# Incorporation of As₄ from a mobile precursor: a worked problem

## Problem

A beam of As₄ falls on Ga-rich GaAs(001) at $T$ = 600 K. The flux $J$ counts As₄ molecules per unit area and time. The surface is described by a model with four premises.

1. Every arriving molecule enters a mobile precursor state, whose areal density $n$ is uniform.
2. A precursor molecule desorbs with rate constant $k_d=\nu\exp(-E_d/k_BT)$. The assumed parameters are $\nu$ = 1.0 × 10¹³ s⁻¹ and $E_d$ = 0.9 eV.
3. Pair reactions occur at $k_2n^2$ events per unit area and time, with an assumed $k_2$ = 1.0 × 10⁻⁴ cm² s⁻¹. Each event removes two precursor molecules. Four As atoms are incorporated, and the other four desorb as one As₄ molecule.
4. Ga is available for every event, $k_d$ and $k_2$ are independent of $n$ and $J$, and incorporated As stays in the crystal.

Since the rate parameters are assumed, all numerical results belong to the model.

**(a)** Derive the steady-state fraction $S$ of the arriving arsenic that is incorporated, and its limits at low and high flux.

**(b)** Evaluate $n$ and $S$ at $J$ = 1.0 × 10¹², 1.0 × 10¹⁴, 1.0 × 10¹⁵ and 1.0 × 10¹⁶ cm⁻² s⁻¹.

**(c)** Find the fluxes at which $S=1/4$ and $S$ = 0.45.

**(d)** Find the As₄ flux that just consumes a Ga flux $J_{\rm Ga}$ = 6.0 × 10¹⁴ cm⁻² s⁻¹, if no Ga desorbs.

**(e)** Find how fast the steady state is reached after the beam is opened on a surface with $n=0$.

## Solution

### (a) The incorporation fraction

**Where the factor 2 comes from.** The quantity $k_2n^2$ counts events, and each event takes two molecules out of the precursor state. Hence

$$\frac{dn}{dt}=J-k_dn-2k_2n^2,$$

and in the steady state

$$J=k_dn+2k_2n^2. \tag{1}$$

**Why the 2 is absent from $S$.** One of the two reacting molecules is incorporated, so

$$S=\frac{k_2n^2}{J}.$$

The flux leaving the surface is $k_dn+k_2n^2=(1-S)J$. It has two parts: molecules that desorb unreacted and molecules released by pair reactions. Counted in atoms, the incorporation rate is $4SJ$.

**Which root to take.** The two roots of Eq. (1) have the product $-J/2k_2$, so one is positive and one negative. The density is the positive root:

$$n=\frac{k_d}{4k_2}(y-1),\qquad y=\sqrt{1+x},\qquad x=\frac{8k_2J}{k_d^2}. \tag{2}$$

The variable $x$ is a pure number, because $k_2J$ has the unit (cm² s⁻¹)(cm⁻² s⁻¹) = s⁻², as does $k_d^2$.

**There is no need to square the root.** Equation (1) gives $k_2n^2=(J-k_dn)/2$, and Eq. (2) gives $k_dn/J=2(y-1)/x$. Therefore

$$\boxed{S=\frac12-\frac{\sqrt{1+x}-1}{x}} \tag{3}$$

Substituting $x=(y-1)(y+1)$ produces three equivalent forms:

$$S=\frac12-\frac{1}{1+y}=\frac12\,\frac{y-1}{y+1}=\frac{x}{2(1+y)^2}. \tag{4}$$

The first shows that $S$ rises monotonically with flux and stays below $1/2$.

**The low-flux limit.** As $x\to0$, $y\to1$, and the last form of Eq. (4) gives

$$S\simeq\frac{x}{8}=\frac{k_2J}{k_d^2}.$$

Here desorption sets the density, $n\simeq J/k_d$, and the pair rate is quadratic in $J$. The limiting expression exceeds $S$ by the factor $(1+y)^2/4$.

**The high-flux limit.** As $x\to\infty$, the first form of Eq. (4) gives

$$S\simeq\frac12-\frac{1}{\sqrt{x}}\;\longrightarrow\;\frac12 .$$

Now the pair reaction sets the density, $n\simeq\sqrt{J/2k_2}$. Unreacted desorption grows as $\sqrt J$, so its share of the flux falls as $1/\sqrt J$. The ceiling of $1/2$ comes from premise 3: even when every molecule reacts, half of the arsenic is returned.

**A second-order step gives a variable order in flux.** Differentiating Eq. (1) gives $dn/dJ=1/(k_d+4k_2n)=1/(k_dy)$. Equation (1) can also be written $J/n=k_d(1+y)/2$. Since $SJ\propto n^2$, the apparent order of incorporation is

$$m=\frac{d\ln(SJ)}{d\ln J}=2\,\frac{J}{n}\frac{dn}{dJ}=1+\frac1y .$$

It falls from 2 to 1 as the flux rises, with no change of mechanism.

### (b) Numbers

**Compute the scales first.** At 600 K, $k_BT$ = 51.7 meV and $E_d/k_BT$ = 17.41. This gives:

- desorption constant $k_d$ = 2.76 × 10⁵ s⁻¹;
- density scale $k_d/4k_2$ = 6.89 × 10⁸ cm⁻²;
- flux scale $J_0=k_d^2/8k_2$ = 9.50 × 10¹³ cm⁻² s⁻¹, so that $x=J/J_0$.

**One flux in full.** For $J$ = 1.0 × 10¹⁴ cm⁻² s⁻¹, $x$ = 1.053 and $y$ = 1.433. Equation (2) gives $n$ = 2.98 × 10⁸ cm⁻², and Eq. (3) gives $S$ = 0.0890. Unreacted desorption removes $k_dn$ = 8.22 × 10¹³ cm⁻² s⁻¹ and pair reactions remove $2k_2n^2$ = 1.78 × 10¹³ cm⁻² s⁻¹. The two add up to $J$.

| $J$ (cm⁻² s⁻¹) | $x$ | $n$ (cm⁻²) | $S$ | $m$ | $4SJ$ (atoms cm⁻² s⁻¹) |
|---|---|---|---|---|---|
| 1.0 × 10¹² | 0.0105 | 3.62 × 10⁶ | 0.00131 | 1.99 | 5.24 × 10⁹ |
| 1.0 × 10¹⁴ | 1.05 | 2.98 × 10⁸ | 0.0890 | 1.70 | 3.56 × 10¹³ |
| 1.0 × 10¹⁵ | 10.5 | 1.65 × 10⁹ | 0.272 | 1.29 | 1.09 × 10¹⁵ |
| 1.0 × 10¹⁶ | 105 | 6.42 × 10⁹ | 0.412 | 1.10 | 1.65 × 10¹⁶ |

The low-flux expression $x/8$ is too large by a factor of 1.005 in the first row and 1.48 in the second.

### (c) The flux for a required fraction

**Invert before inserting numbers.** Equation (4) gives $y=(1+2S)/(1-2S)$. Then $x=y^2-1=8S/(1-2S)^2$, or

$$J=\frac{k_d^2}{k_2}\,\frac{S}{(1-2S)^2},\qquad 0<S<\tfrac12. \tag{5}$$

**The midpoint lies at $x=8$.** For $S=1/4$, Eq. (5) gives $J=k_d^2/k_2$ = 7.60 × 10¹⁴ cm⁻² s⁻¹. At this flux $y=3$ and $2k_2n=k_d$, so a precursor molecule is as likely to react as to desorb unreacted.

**The ceiling is approached slowly.** Reaching $S$ = 0.45 takes $J$ = 3.42 × 10¹⁶ cm⁻² s⁻¹, which is 45 times the midpoint flux.

Pair reaction overtakes unreacted desorption at $J=k_d^2/k_2$, where $S=1/4$, and $S$ then creeps toward $1/2$ because only one molecule of each reacting pair is incorporated. The curves show the fractions of the arriving molecules that desorb unreacted, react in pairs and are incorporated, as functions of $J$ at $T$ = 600 K with $k_d$ = 2.76 × 10⁵ s⁻¹ and $k_2$ = 1.0 × 10⁻⁴ cm² s⁻¹.

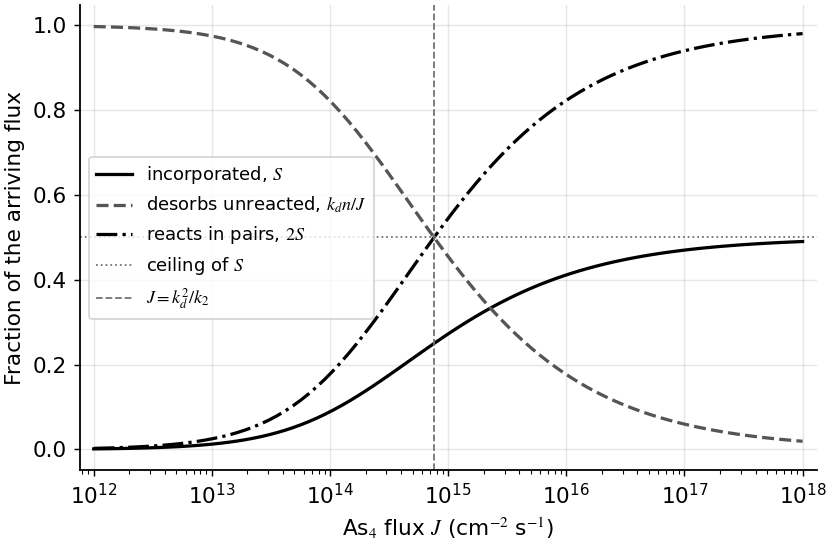

### (d) Matching the Ga flux

**Balance atoms, then solve for $n$.** GaAs takes one As atom per Ga atom, so the matching flux $J^*$ satisfies $4SJ^*=4k_2n^2=J_{\rm Ga}$. This fixes $n=\tfrac12\sqrt{J_{\rm Ga}/k_2}$, and Eq. (1) gives

$$J^*=\frac{J_{\rm Ga}}{2}+\frac{k_d}{2}\sqrt{\frac{J_{\rm Ga}}{k_2}}. \tag{6}$$

The first term, 3.00 × 10¹⁴ cm⁻² s⁻¹, feeds the pair reactions. The second, 3.38 × 10¹⁴ cm⁻² s⁻¹, replaces the molecules that desorb unreacted. Their sum is $J^*$ = 6.38 × 10¹⁴ cm⁻² s⁻¹. At this flux $S$ = 0.235, so 4.25 As atoms must arrive per Ga atom.

**What setting $S=1/2$ would miss.** That choice keeps the first term of Eq. (6) and drops the second. At $J=J_{\rm Ga}/2$, Eq. (3) gives $S$ = 0.171, and the incorporated arsenic binds 34 % of the arriving Ga.

**Premise 4 limits the flux range.** The Ga excess on the surface changes at the rate $J_{\rm Ga}-4SJ$, and $SJ$ increases with $J$. Below $J^*$ the excess grows. Above $J^*$ any finite excess is used up, and premise 4 then fails. The last column of the table is thus the least Ga flux that sustains each row. The Ga flux given here sustains the first two rows, while the last two need more.

### (e) Reaching the steady state

**The steady state is an attractor.** Write $n_s=k_d(y-1)/4k_2$ for the steady density and $n_-=-k_d(y+1)/4k_2$ for the negative root. The rate equation factorises as

$$\frac{dn}{dt}=-2k_2(n-n_s)(n-n_-).$$

Separation of variables shows that $(n-n_s)/(n-n_-)$ decays exponentially at the rate $2k_2(n_s-n_-)=k_dy$. With $n(0)=0$ and $n_s/n_-=-2S$, where $S$ is the steady value,

$$n(t)=n_s\,\frac{1-e^{-t/\tau}}{1+2S\,e^{-t/\tau}},\qquad \tau=\frac{1}{k_dy}.$$

For $J$ = 1.0 × 10¹⁴ cm⁻² s⁻¹, $\tau$ = 2.53 × 10⁻⁶ s. At every positive flux $\tau$ is shorter than $1/k_d$ = 3.63 × 10⁻⁶ s. Equation (3) applies once the flux has been constant for a time long compared with $\tau$.

**What the curve $S(J)$ determines.** The replacement $k_d\to\lambda k_d$, $k_2\to\lambda^2k_2$ with $\lambda>0$ leaves $x$, and hence $S$, unchanged. The steady-state curve therefore fixes the combination $k_d^2/k_2$ and leaves the separate constants open. The same replacement divides $\tau$ by $\lambda$. Knowing both $S$ and $\tau$ at one flux then gives both constants:

$$k_d=\frac{1}{\tau}\,\frac{1-2S}{1+2S},\qquad k_2=\frac{S}{J\tau^2(1+2S)^2}.$$